Matching two XRF tools: an error variance that converges to half its value

1. Data and model

Two X-ray fluorescence (XRF) tools, A and B, each read the thickness of the same N = 50 cobalt films once. Film i gives the reading xᵢ on A and yᵢ on B. The readings are summarised by their means x̄ and ȳ and by the centred sums Sxx = Σ(xᵢ − x̄)², Syy = Σ(yᵢ − ȳ)² and Sxy = Σ(xᵢ − x̄)(yᵢ − ȳ). The following values were made for this exercise and are rounded to the last digit shown.

x̄ = 20.134 nm
ȳ = 20.412 nm
Sxx = 197.83 nm²
Syy = 206.69 nm²
Sxy = 201.47 nm²

From them we infer the intercept α, the slope β and the error variance σ² of the model

xᵢ = ξᵢ + δᵢ,  yᵢ = α + βξᵢ + εᵢ.  (1)

The premises are these.

• The true thicknesses ξᵢ, defined on the scale of tool A, are fixed unknown numbers. A model with this property is called functional.
• The errors δᵢ and εᵢ are independent and normal with mean zero. Their variances are σ² on A and λσ² on B.
• The ratio λ is known. Its assumed value is λ = 2, and the numerical results are those of this model.
• The slope β is positive, and N ≥ 3.
• As N grows, the mean ξ̄ of the true thicknesses tends to a finite limit, and their spread Σ(ξᵢ − ξ̄)²/(N − 1) tends to a finite value V > 0.

A hat marks an estimate. An estimate is consistent if it converges in probability to the true value as N → ∞.

2. Maximising the joint likelihood

Let a, b, v and tᵢ be trial values of α, β, σ² and ξᵢ. The product of the 2N normal densities is the likelihood L, with

−2 ln L = 2N ln(2πv) + N ln λ + Q/v,
Q = Σ[(xᵢ − tᵢ)² + (yᵢ − a − btᵢ)²/λ].  (2)

For any v, the likelihood is greatest where Q is least.

Pause and predict: each film contributes two squares to Q and has one adjustable tᵢ. How many squares remain after tᵢ is fitted?

One remains. Put rᵢ = yᵢ − a − bxᵢ and dᵢ = tᵢ − xᵢ, and complete the square in dᵢ:

dᵢ² + (rᵢ − bdᵢ)²/λ = [(λ + b²)/λ]·[dᵢ − brᵢ/(λ + b²)]² + rᵢ²/(λ + b²).

The best tᵢ makes the first term on the right vanish, leaving Q = Σrᵢ²/(λ + b²). This is least for a = ȳ − bx̄, where

Q(b) = (Syy − 2bSxy + b²Sxx)/(λ + b²).  (3)

Its derivative is 2F(b)/(λ + b²)², with

F(b) = Sxy·b² + (λSxx − Syy)b − λSxy.  (4)

For Sxy > 0 the two roots of F have the product −λ, so one is negative and one positive. As b increases, Q(b) rises from the limit Sxx to a maximum at the negative root, falls to a minimum at the positive root and rises towards Sxx again. The positive root is the Deming slope:

β̂ = (Syy − λSxx + R)/(2Sxy),  R = √[(Syy − λSxx)² + 4λSxy²].  (5)

At a stationary point where the derivative of its denominator is not zero, a quotient equals the quotient of the derivatives of its numerator and denominator. The denominator of (3) has the derivative 2β̂ > 0 at b = β̂, so the minimum is

Q₀ = Sxx − Sxy/β̂.  (6)

Finally, the derivative of (2) with respect to v is 2N/v − Q₀/v², which vanishes at the maximum-likelihood variance

σ̂² = Q₀/(2N).  (7)

The data give β̂ = 1.0210, α̂ = ȳ − β̂x̄ = -0.144 nm, Q₀ = 0.498 nm² and σ̂² = 0.00498 nm².

3. What the estimates converge to

Pause and predict: more films bring more readings, but also more unknown ξᵢ. Does β̂ approach β? Does σ̂² approach σ²?

Insert (1) into the centred sums. Each splits into a fixed part, a part linear in the errors and a part quadratic in them. After division by N − 1, the last two parts have variances of order 1/N. By Chebyshev's inequality the divided sums therefore converge in probability to the limits of their means:

Sxx/(N − 1) → V + σ²,
Sxy/(N − 1) → βV,
Syy/(N − 1) → β²V + λσ².

In the combination λSxx − Syy the terms λσ² cancel, and (4) becomes

F(b)/(N − 1) → V(b − β)(βb + λ).

The positive root is β. Since (5) is continuous for Sxy > 0 and unchanged by a common scaling of the sums, the Deming slope is consistent. Equation (6) then gives

Q₀/(N − 1) → V + σ² − βV/β = σ²,

and (7) gives

σ̂² → σ²/2.  (8)

The maximum-likelihood variance converges to half the true variance, and the corresponding standard deviation to σ/√2.

Pause and predict: the line has two fitted parameters. Will multiplying σ̂² by N/(N − 2) repair it?

It will not. The product is Q₀/[2(N − 2)], and because N/(N − 2) tends to 1, its limit is still σ²/2. Here that factor is 1.042. The fit has used 2N readings to determine N thicknesses and two line parameters, which leaves 2N − (N + 2) = N − 2 degrees of freedom. Dividing by this count gives

s² = Q₀/(N − 2) = [2N/(N − 2)]·σ̂².  (9)

This estimate is consistent, because Q₀/(N − 1) → σ². For the data, the factor in (9) is 2.083 and s² = 0.0104 nm².

4. Where the other half goes

Pause and predict: picture each film as a point displaced from the true line by its two errors. Which part of that displacement can the fit mistake for a change of true thickness?

It is the part along the line. To separate it, use the coordinates x and (y − α)/√λ, in which both errors have variance σ². The true line makes an angle θ with the x axis, where tan θ = β/√λ. Put c = 1/cos θ = √(1 + β²/λ) and rotate the axes by θ:

uᵢ = xᵢ cos θ + (yᵢ − α) sin θ/√λ = cξᵢ + eᵢ,
wᵢ = −xᵢ sin θ + (yᵢ − α) cos θ/√λ = (yᵢ − α − βxᵢ)/√(λ + β²).

A rotation of two independent normal errors of equal variance yields two such errors again. The error eᵢ along the line and the error wᵢ across it are thus independent, each with variance σ². On the true line, film i contributes (uᵢ − ctᵢ)² + wᵢ² to Q. The choice tᵢ = uᵢ/c absorbs eᵢ completely, however many other films are measured. The mean of what remains is σ² per film, while (7) divides by two per film.

The same coordinates give a bound at finite N. Form the centred sums Suu, Sww and Suw. For a line through the centroid, turned by an angle φ from the true direction, Q is the sum of squared perpendicular distances:

Q = Sww cos²φ − 2Suw sin φ cos φ + Suu sin²φ.

From now on φ denotes the angle of the fitted line, which minimises this expression and so satisfies

tan 2φ = 2Suw/(Suu − Sww).  (10)

The minimum Q₀ is the smaller eigenvalue of the symmetric matrix with diagonal entries Suu and Sww and off-diagonal entry Suw. Call the larger eigenvalue P. The determinant is PQ₀ = Suu·Sww − Suw², and rotating back from the principal axes gives Suu = P cos²φ + Q₀ sin²φ.

Now define W = Sww − Suw²/Suu, which equals PQ₀/Suu. Then Q₀/W = cos²φ + (Q₀/P) sin²φ, so that

W cos²φ ≤ Q₀ ≤ W.  (11)

W is the residual sum of squares of an ordinary straight-line regression of w on u. The wᵢ are normal and independent of all the uᵢ, so by Cochran's theorem W/σ² has a chi-square distribution with N − 2 degrees of freedom. Its mean is N − 2 and its variance is 2(N − 2).

Taking means in (11) shows that the mean of σ̂² is at most σ²(N − 2)/(2N), which is 0.48σ² for these films. After multiplication by N/(N − 2), the mean is at most σ²/2 for every N ≥ 3.

5. How the reading errors carry through

Pause and predict: at fixed N and σ, will the slope be better determined by films of similar thickness or by films with a wide spread?

Equation (10) answers this. Given the uᵢ, the sum Suw is normal with mean zero and variance σ²Suu. For large N, Suu/(N − 1) tends to c²V + σ² and Sww/(N − 1) tends to σ². To leading order in 1/N, therefore, φ = Suw/[(N − 1)c²V] is normal with mean zero and

Var φ = σ²(c²V + σ²)/[(N − 1)c⁴V²].

The fitted slope is β̂ = √λ tan(θ + φ), so a small angle changes it by √λ·c²φ. To the same order,

Var β̂ = [(λ + β²)σ²V + λσ⁴]/[(N − 1)V²].  (12)

Both terms fall as V grows, so a wide spread determines the slope better.

For the intercept, write α̂ − α = (ȳ − α − βx̄) − (β̂ − β)x̄. With normal errors the means are independent of the centred sums, and hence of β̂. To leading order,

Var α̂ = (λ + β²)σ²/N + ξ̄²·Var β̂.  (13)

The mean offset between the tools, α + (β − 1)ξ̄, is estimated by ȳ − x̄, whose variance is (1 + λ)σ²/N.

To evaluate these formulas, replace β by β̂, σ² by s², ξ̄ by x̄ and V by Sxy/[(N − 1)β̂] = 4.03 nm². With one standard error after each ± sign, the results are

β̂ = 1.021 ± 0.013,
α̂ = -0.14 ± 0.26 nm,
ȳ − x̄ = 0.278 ± 0.025 nm.

For the variance, (11) shows that Q₀ falls short of W by a fraction of at most sin²φ ≤ φ². The leading-order mean of φ² is estimated as 3.5 × 10⁻⁵. This is less than a thousandth of the relative standard deviation of W, which is √[2/(N − 2)] = 0.204. We therefore use the distribution of W for Q₀.

Where do the two variance estimates fall if the comparison is repeated, and do more films help? The plot shows the probability densities of σ̂²/σ² and s²/σ², with Q₀/σ² taken as chi-square with N − 2 degrees of freedom, for N = 50 and for N = 250. More films narrow both distributions, but s² closes in on the true variance while σ̂² closes in on half of it.

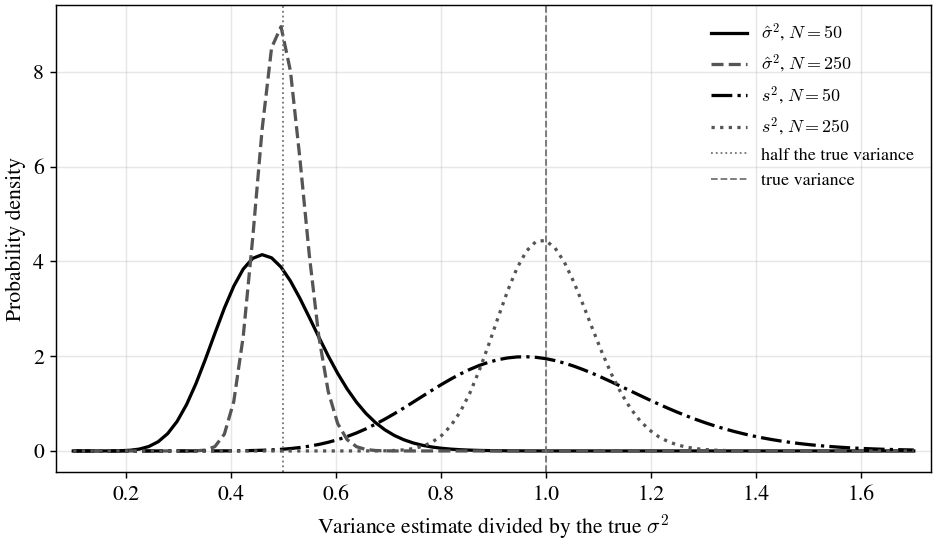

The central 95% of the chi-square distribution with 48 degrees of freedom lies between 30.75 and 69.02. Dividing Q₀ by these quantiles and taking square roots gives the confidence interval

0.085 nm ≤ σ ≤ 0.127 nm.

The estimate s = 0.102 nm lies inside it. The maximum-likelihood value σ̂ = 0.071 nm lies below it, as does the value 0.072 nm obtained with the factor N/(N − 2).

6. How rounding and the assumed ratio carry through

Pause and predict: equation (6) subtracts two nearly equal numbers. Which is more sensitive, in relative terms, to the rounding of the sums, β̂ or Q₀?

Differentiate F(β̂) = 0, using F′(β̂) = R and β̂Sxx − Sxy = β̂Q₀. For first-order changes Δ in the inputs,

RΔβ̂ = β̂(ΔSyy − λΔSxx) + (λ − β̂²)ΔSxy − β̂Q₀Δλ.

Since (3) is stationary at β̂, the change of slope drops out of the first-order change of the minimum:

(λ + β̂²)ΔQ₀ = ΔSyy − 2β̂ΔSxy + β̂²ΔSxx − Q₀Δλ.

Rounding has moved each sum by at most 0.005 nm². With the least favourable signs, β̂ changes by 3.3 × 10⁻⁵ and Q₀ by 1.3%. Thus Q₀ is the more sensitive in relative terms, and both changes are less than a tenth of the corresponding standard errors.

Raising λ by 10% with the sums fixed changes β̂ by −1.7 × 10⁻⁴ and Q₀, and with it s², by −6.6%, both to first order. The change of slope is again less than a tenth of its standard error.

7. Consequences for matching the tools

Pause and predict: the tools have the same thickness scale if β = 1. Can the choice of variance estimate change the verdict on that hypothesis?

Use the large-N normal distribution of β̂ and the statistic z = (β̂ − 1)/SE, where SE is the square root of (12). A two-sided test at the 5% level rejects β = 1 when |z| exceeds 1.96. Inserting each variance estimate into (12) gives:

Variance estimate | Value in nm² | SE | z
σ̂² | 0.00498 | 0.0088 | 2.39
σ̂²·N/(N − 2) | 0.00518 | 0.0089 | 2.34
s² | 0.0104 | 0.0127 | 1.66

Both inconsistent estimates reject equal scales, while the consistent estimate does not.

Pause and predict: a new film obeying (1) is read on both tools, and an alarm is raised if y − α̂ − β̂x lies more than three estimated standard deviations from zero. Does a very large calibration set make the choice of variance harmless?

As N → ∞, the fitted line becomes the true line, and this residual is normal with standard deviation σ√(λ + β²). With s², the limits lie at three true standard deviations, and the false-alarm probability is erfc(3/√2) = 0.27%. With σ̂², by (8), they lie at 3/√2 true standard deviations, and the probability is erfc(3/2) = 3.4%. False alarms are then 12.6 times as frequent, with or without the factor N/(N − 2).

For the 50 cobalt films, the inferred standard deviation of one reading is s = 0.102 nm on tool A and √λ·s = 0.144 nm on tool B. The slope is compatible with 1 at the chosen level, and tool B reads higher than tool A on average by 0.278 nm, which is more than ten standard errors.